# Composition jump and maximum hysteresis of a GaAs–GaSb film under controlled As₂ and Sb₂

A film of composition GaAs$_x$Sb$_{1-x}$ exchanges arsenic and antimony with a gas whose As₂ and Sb₂ partial pressures are held fixed. Two questions are answered here. At which gas ratio does the equilibrium composition jump? How far past that ratio can the film stay on its old branch? At each **Predict** line, cover the text below it and write down your answer first.

## 1. Premises and conventions

1. The film contains one mole of Ga. Every anion site is filled by As or Sb, so the film holds $x$ moles of As and $1-x$ moles of Sb.
2. The film is a regular solution, free of stress. Its molar Gibbs energy is
$$G(x)=x\,\mu^\circ_{\rm GaAs}+(1-x)\,\mu^\circ_{\rm GaSb}+RT\,[x\ln x+(1-x)\ln(1-x)]+W\,x(1-x),$$
where $R$ is the gas constant and $W>0$ is independent of composition and temperature.
3. Surface, interface and composition-gradient energies are left out. The energy of a non-uniform film is therefore the sum over its regions.
4. The gas is ideal and large enough to keep its partial pressures constant. The standard potentials of the solids are taken as independent of gas pressure.
5. All anion sites can exchange with the gas, and no further condensed phase forms.

The pressures $p_{\rm As_2}$ and $p_{\rm Sb_2}$ are the partial pressures of the dimers, and $p^\circ$ is the standard pressure. One mole of As atoms is half a mole of As₂, so
$$\mu_{\rm As}=\tfrac12\mu^\circ_{\rm As_2}+\tfrac12RT\ln\frac{p_{\rm As_2}}{p^\circ},\qquad
\mu_{\rm Sb}=\tfrac12\mu^\circ_{\rm Sb_2}+\tfrac12RT\ln\frac{p_{\rm Sb_2}}{p^\circ}.$$

Let $K_A$ and $K_B$ be the equilibrium constants of
$$\mathrm{Ga}+\tfrac12\mathrm{As_2}\rightarrow\mathrm{GaAs},\qquad \mathrm{Ga}+\tfrac12\mathrm{Sb_2}\rightarrow\mathrm{GaSb},$$
with the same reference state of Ga in both. The control variable is the dimensionless ratio
$$\rho=\frac{K_A\,\sqrt{p_{\rm As_2}}}{K_B\,\sqrt{p_{\rm Sb_2}}}.$$
The standard pressure cancels in it, and so does the Ga reference. Written out with the potentials,
$$RT\ln\rho=(\mu_{\rm As}-\mu^\circ_{\rm GaAs})-(\mu_{\rm Sb}-\mu^\circ_{\rm GaSb}).$$

## 2. The quantity that the open film minimises

**Predict:** The film gains As and loses Sb during exchange. Is $G(x)$ alone the quantity that decreases?

It is not, because the gas changes its Gibbs energy too. When the film takes up $dx$ moles of As and releases $dx$ moles of Sb, the gas changes by $-\mu_{\rm As}dx+\mu_{\rm Sb}dx$. At fixed temperature and pressure the sum of film and gas cannot increase in a spontaneous change. The film therefore lowers
$$\Omega(x)=G(x)-x\,\mu_{\rm As}-(1-x)\,\mu_{\rm Sb}.$$

Insert $G(x)$ and collect the terms linear in $x$. Their coefficient is
$$\mu^\circ_{\rm GaAs}-\mu_{\rm As}-\mu^\circ_{\rm GaSb}+\mu_{\rm Sb}=-RT\ln\rho.$$
Divide by $RT$, set $w=W/(RT)$, and drop the term that does not depend on $x$:
$$\omega(x)=x\ln x+(1-x)\ln(1-x)+w\,x(1-x)-x\ln\rho.$$

The two pressures enter through $\rho$ alone. Multiplying both by the same factor leaves the equilibrium composition unchanged.

## 3. Stationary compositions

Differentiation gives
$$\frac{d\omega}{dx}=\ln\frac{x}{1-x}+w(1-2x)-\ln\rho.$$

The mixing terms are symmetric about $x=\tfrac12$, which suggests the variable $y=2x-1$, with $-1<y<1$. Then $x=(1+y)/2$, $1-x=(1-y)/2$, and
$$\ln\frac{x}{1-x}=\ln\frac{1+y}{1-y}=2\,\mathrm{artanh}\,y.$$
Hence
$$\frac{d\omega}{dx}=g(y)-\ln\rho,\qquad g(y)=2\,\mathrm{artanh}\,y-w\,y.$$

A stationary composition satisfies $g(y)=\ln\rho$. It is a local minimum if $g$ rises there and a local maximum if $g$ falls there.

**Predict:** For which $w$ can one value of $\ln\rho$ belong to several compositions?

The slope is
$$g'(y)=\frac{2}{1-y^2}-w.$$
Its smallest value is $2-w$, reached at $y=0$. If $w\le2$, then $g$ rises strictly over the whole interval, each $\rho$ has one composition, and that composition varies continuously. If $w>2$, then $g$ has a falling section. The border $w=2$ defines the critical temperature
$$T_c=\frac{W}{2R}.$$

From here on $T<T_c$. The slope vanishes at $y=\pm s$, where
$$1-s^2=\frac2w,\qquad s=\sqrt{1-\frac{2RT}{W}}=\sqrt{1-\frac{T}{T_c}}.$$

The function $g$ thus has three sections:

- On $-1<y<-s$ it rises from $-\infty$ to $g(-s)$. This is the Sb-rich branch.
- On $-s<y<s$ it falls from $g(-s)$ to $g(s)$. Stationary points here are local maxima of $\omega$.
- On $s<y<1$ it rises from $g(s)$ to $+\infty$. This is the As-rich branch.

Since $g$ is odd, $g(s)=-g(-s)$. Since $g(0)=0$ and $g$ falls between $-s$ and $s$, the value $g(-s)$ is positive. Call it $h$.

## 4. Where the equilibrium composition jumps

**Predict:** Two branches compete. Can you find the ratio at which they exchange rank without computing either minimum?

Symmetry is enough. Apart from a constant, $\omega$ is
$$\omega=\varphi(y)-\frac y2\ln\rho,$$
where $\varphi$ contains the mixing terms and is even: $\varphi(-y)=\varphi(y)$. Compare a composition $y>0$ with its mirror image:
$$\omega(y)-\omega(-y)=-y\ln\rho.$$

If $\ln\rho>0$, each As-rich composition lies below its mirror image, so the lowest minimum cannot have $y<0$. If $\ln\rho<0$, it cannot have $y>0$.

The minimum lies inside the interval, because $d\omega/dx$ tends to $-\infty$ at $y\to-1$ and to $+\infty$ at $y\to1$. It remains to locate it for $\ln\rho>0$. At $y=0$ the slope is $-\ln\rho\neq0$, so $y=0$ is excluded. For $y>0$, $g$ first falls from zero to $-h$ and then rises without limit. It crosses zero once on the way up, at a composition $y_b>s$ given by
$$2\,\mathrm{artanh}\,y_b=w\,y_b.$$
A positive $\ln\rho$ is therefore matched at one point with $y>0$, and this point lies above $y_b$. As $\ln\rho$ decreases to zero, the point moves continuously to $y_b$. By symmetry, as $\ln\rho$ increases to zero from below, the equilibrium composition moves to $-y_b$.

The equilibrium composition jumps at
$$\boxed{\rho=1,\quad\text{that is}\quad K_A\sqrt{p_{\rm As_2}}=K_B\sqrt{p_{\rm Sb_2}}}$$
from $x=(1-y_b)/2$ to $x=(1+y_b)/2$. The jump in $x$ has size $y_b$.

At $\rho=1$ both compositions have the same $\omega$. By premise 3, a film divided between them in any proportion has that value as well.

## 5. How far a metastable branch persists

Raise $\rho$ slowly from a value below one, with the film on the Sb-rich branch. Past $\rho=1$ this branch no longer holds the lowest value of $\omega$.

**Predict:** Must the film leave the branch at once? If not, what ends it?

A composition is called metastable if every sufficiently small composition change raises $\omega$ while some distant composition has a lower $\omega$. By premise 3 the same test covers small non-uniform changes, since each region contributes its own increase.

The Sb-rich branch supplies a local minimum for each $\ln\rho$ that $g$ takes on $-1<y<-s$. These are all the values below $h=g(-s)$. The branch is therefore stable for $\ln\rho<0$ and metastable for $0<\ln\rho<h$.

Now evaluate $h$:
$$h=g(-s)=-2\,\mathrm{artanh}\,s+w\,s.$$
The definition of $s$ gives $w=2/(1-s^2)$, so
$$h=\frac{2s}{1-s^2}-2\,\mathrm{artanh}\,s.$$

**Predict:** At $\ln\rho=h$ the point $y=-s$ is still stationary. Is it still a minimum?

On both sides of $y=-s$, $g$ is smaller than $h$. Hence $d\omega/dx=g-h$ is negative on both sides, and $\omega$ decreases straight through the point. A small shift towards As lowers $\omega$, so the minimum is gone. For $\ln\rho>h$ the slope $d\omega/dx$ is negative for all $y\le s$, and no Sb-rich minimum exists.

On the way back, the symmetry $y\to-y$, $\ln\rho\to-\ln\rho$ turns this argument into the one for the As-rich branch. That branch is metastable for $-h<\ln\rho<0$. Together,
$$\boxed{|\ln\rho|_{\max}=\frac{2s}{1-s^2}-2\,\mathrm{artanh}\,s,\qquad s=\sqrt{1-\frac{2RT}{W}}}$$

This is an upper bound on persistence. Between $\ln\rho=0$ and $\ln\rho=h$ the As-rich minimum lies lower, so a composition change large enough to reach it can end the Sb-rich branch earlier. The widest loop arises when the film follows each branch to its end. Its full width in $\ln\rho$ is $2h$.

## 6. Reading the result

**Temperature.** For $0<s<1$, expand both terms:
$$\frac{2s}{1-s^2}=2\sum_{k=0}^{\infty}s^{2k+1},\qquad 2\,\mathrm{artanh}\,s=2\sum_{k=0}^{\infty}\frac{s^{2k+1}}{2k+1}.$$
The terms with $k=0$ cancel, and subtraction leaves
$$h=\sum_{k=1}^{\infty}\frac{4k}{2k+1}\,s^{2k+1}.$$
Every coefficient is positive, so $h$ grows with $s$ and shrinks as the temperature rises towards $T_c$. The first term gives the limiting form
$$h\simeq\frac43\left(1-\frac{T}{T_c}\right)^{3/2}\qquad(T\to T_c^-).$$

**Pressure.** Suppose $p_{\rm Sb_2}$ is fixed and $p_{\rm As_2}$ is varied.

**Predict:** By what factor do the two ends of the widest loop differ in $p_{\rm As_2}$: $e^{h}$, $e^{2h}$ or $e^{4h}$?

Solve the definition of $\rho$ for the pressure:
$$p_{\rm As_2}=p_{\rm Sb_2}\left(\frac{K_B}{K_A}\right)^2\rho^2.$$
The ends are at $\rho=e^{h}$ and $\rho=e^{-h}$. Squaring turns them into factors $e^{2h}$ and $e^{-2h}$ about the equilibrium pressure, so the ends differ by the factor $e^{4h}$. The square comes from the dimers: one As₂ molecule supplies two As atoms.

## 7. Numerical illustration

Take a model GaAs–GaSb film at 800 K under 1 Pa of Sb₂. The interaction parameter is assumed to be $W=$ 18 kJ/mol, and the ratio of equilibrium constants is assumed to be $K_A/K_B=$ 10. The results below belong to this model.

**Step 1: check the temperature.** The critical temperature is $T_c=W/(2R)=$ 1080 K. The film is below it, so a jump exists.

**Step 2: find the ends of the branches.** With $w=$ 2.706,
$$s=\sqrt{1-2/w}$$
equals 0.5108. The Sb-rich branch ends at $x=(1-s)/2=$ 0.245, and the As-rich branch ends at $x=(1+s)/2=$ 0.755.

**Step 3: find the equilibrium jump.** The positive root of $2\,\mathrm{artanh}\,y_b=w\,y_b$ is $y_b=$ 0.788. At $\rho=1$ the equilibrium composition jumps from $x=$ 0.106 to $x=$ 0.894.

**Step 4: find the maximum hysteresis.** The two terms of the bound are $2s/(1-s^2)=$ 1.382 and $2\,\mathrm{artanh}\,s=$ 1.128. Their difference is $h=$ 0.255.

**Step 5: convert to pressure.** At fixed Sb₂ pressure:

| Event | $\ln\rho$ | $p_{\rm As_2}$ in Pa |
|---|---|---|
| As-rich branch ends, pressure falling | −0.255 | 0.00601 |
| Equilibrium jump | 0 | 0.0100 |
| Sb-rich branch ends, pressure rising | 0.255 | 0.0166 |

**Predict:** When the Sb-rich branch ends, does the film land at the As-rich composition found in step 3?

It lands further towards GaAs, because $\ln\rho$ is now $h$ instead of zero. The new composition solves $g(y)=h$ on the As-rich branch, which gives $x=$ 0.930. At the upper end of the widest loop the film thus moves from $x=$ 0.245 to $x=$ 0.930, and the two ends of the loop differ in As₂ pressure by the factor $e^{4h}=$ 2.77.

The equilibrium jump at $\ln\rho=0$ lies midway between the ends of the two metastable branches at $\ln\rho=\pm h$. The plot marks these three values as horizontal lines and shows the $\ln\rho$ at which each composition $x$ is stationary, for $T=$ 800 K and $W=$ 18 kJ/mol. The upper line touches the curve where the Sb-rich branch ends and meets it again on the As-rich branch, where the film lands.

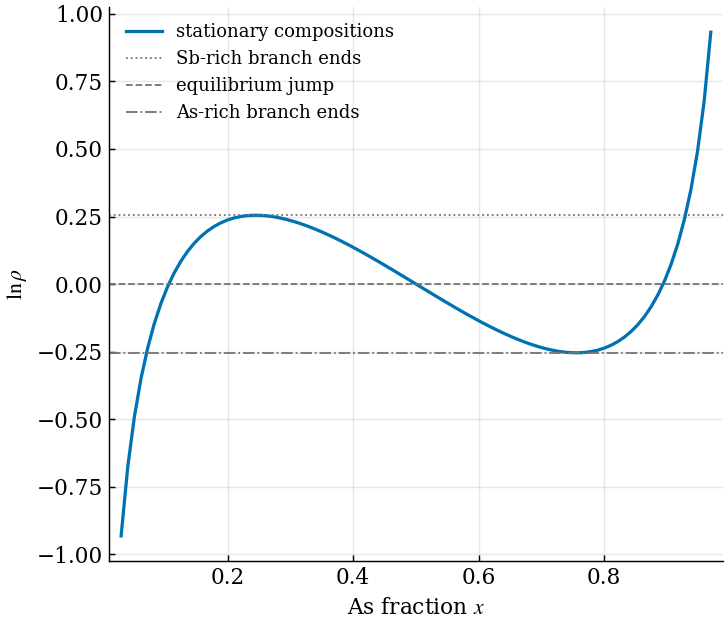

